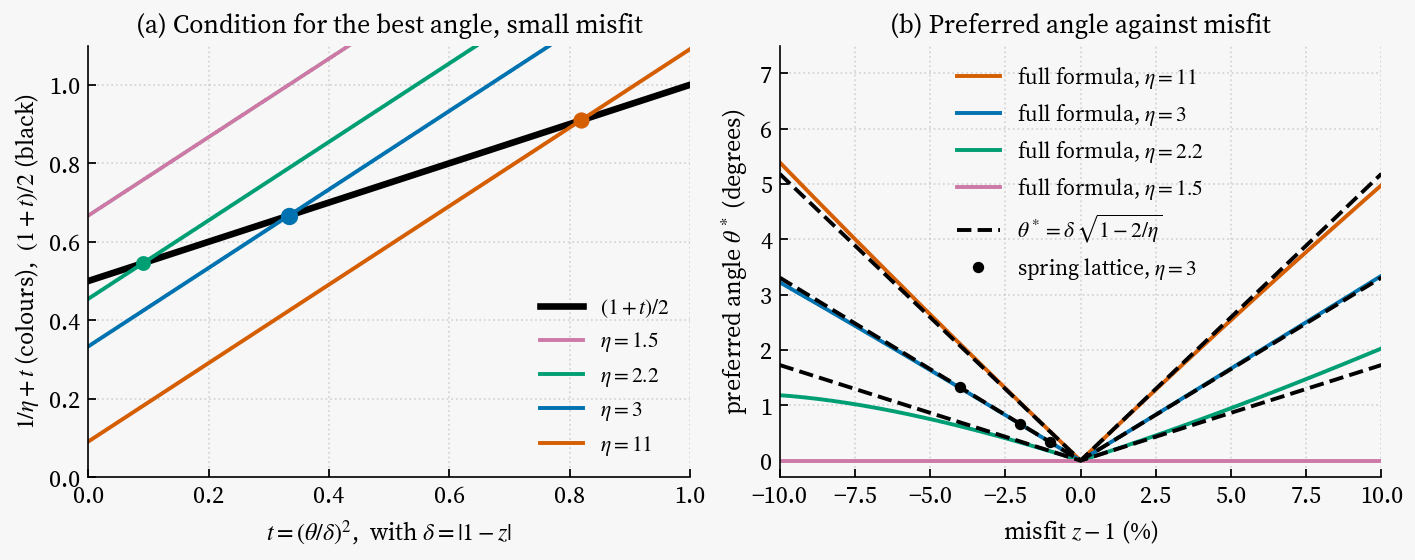

A triangular crystalline layer lies on a rigid surface of sixfold symmetry whose lattice constant is $z$ times its own. At zero temperature and for a weak substrate potential, the layer gains energy only by distorting slightly, in a long-wavelength pattern set by the mismatch. Turning the layer by an angle $\theta$ (in radians) changes this gain in two ways. The distortion becomes partly shear, which is softer than compression, but its wavelength shortens, which stiffens the response. For small misfit $\delta=|1-z|$ and $t=(\theta/\delta)^2$, linear elasticity gives

$$\frac{\text{gain}(t)}{\text{gain}(0)}=\frac{1+\eta t}{(1+t)^2},$$

where $\eta$ is the squared ratio of longitudinal to transverse sound speed in the layer.

Setting the derivative to zero gives the condition drawn in panel (a), $1/\eta+t=(1+t)/2$. Wherever the black line lies above a coloured one, further turning still pays. The coloured lines climb twice as steeply as the black one, so everything depends on where they start. The pink line starts above black and never meets it: that layer stays aligned. A line that starts below black has a gap of $\tfrac12-1/\eta$ to close, and closes it at a rate of $\tfrac12$ per unit $t$. Hence, for $\eta>2$,

$$t^*=1-\frac{2}{\eta},\qquad \theta^*=\delta\sqrt{1-\frac{2}{\eta}} .$$

The strength of the substrate potential has dropped out. Misfit sets the scale of the angle, and the elastic ratio sets the fraction of it that is used. Even for $\eta\to\infty$ the crossing only reaches $t=1$, so in this limit the angle in radians cannot exceed the misfit.

Test the law on the blue case. Read $t$ at the blue dot in panel (a), take its square root, multiply by 0.04 and convert to degrees. The result should match the height of the leftmost black dot in panel (b), which comes from a discrete lattice of springs.

Panel (b) also shows where the straight-line law wears out. Follow the teal curve to the left, away from its dashed partner. At finite misfit, $\theta^{*2}$ contains the factor $(\eta-1)z-1$. For $\eta=2.2$ this is 0.20 at $z=1$ but only 0.08 at $z=0.9$. Close to the threshold, a modest change in $z$ uses up most of the margin for rotation.

**A new case.** A layer has $\eta=4$, and the substrate lattice constant is 3% larger than its own. Where would its line start in panel (a), and at what angle does the layer settle?

*Solution.* The line starts at 0.25, leaving a gap of 0.25, which closes at $t=0.5$. Thus $\theta^*=0.03\times\sqrt{0.5}=0.021$ rad, or $1.2^\circ$. In panel (b), this point lies between the blue and orange curves at $+3\%$.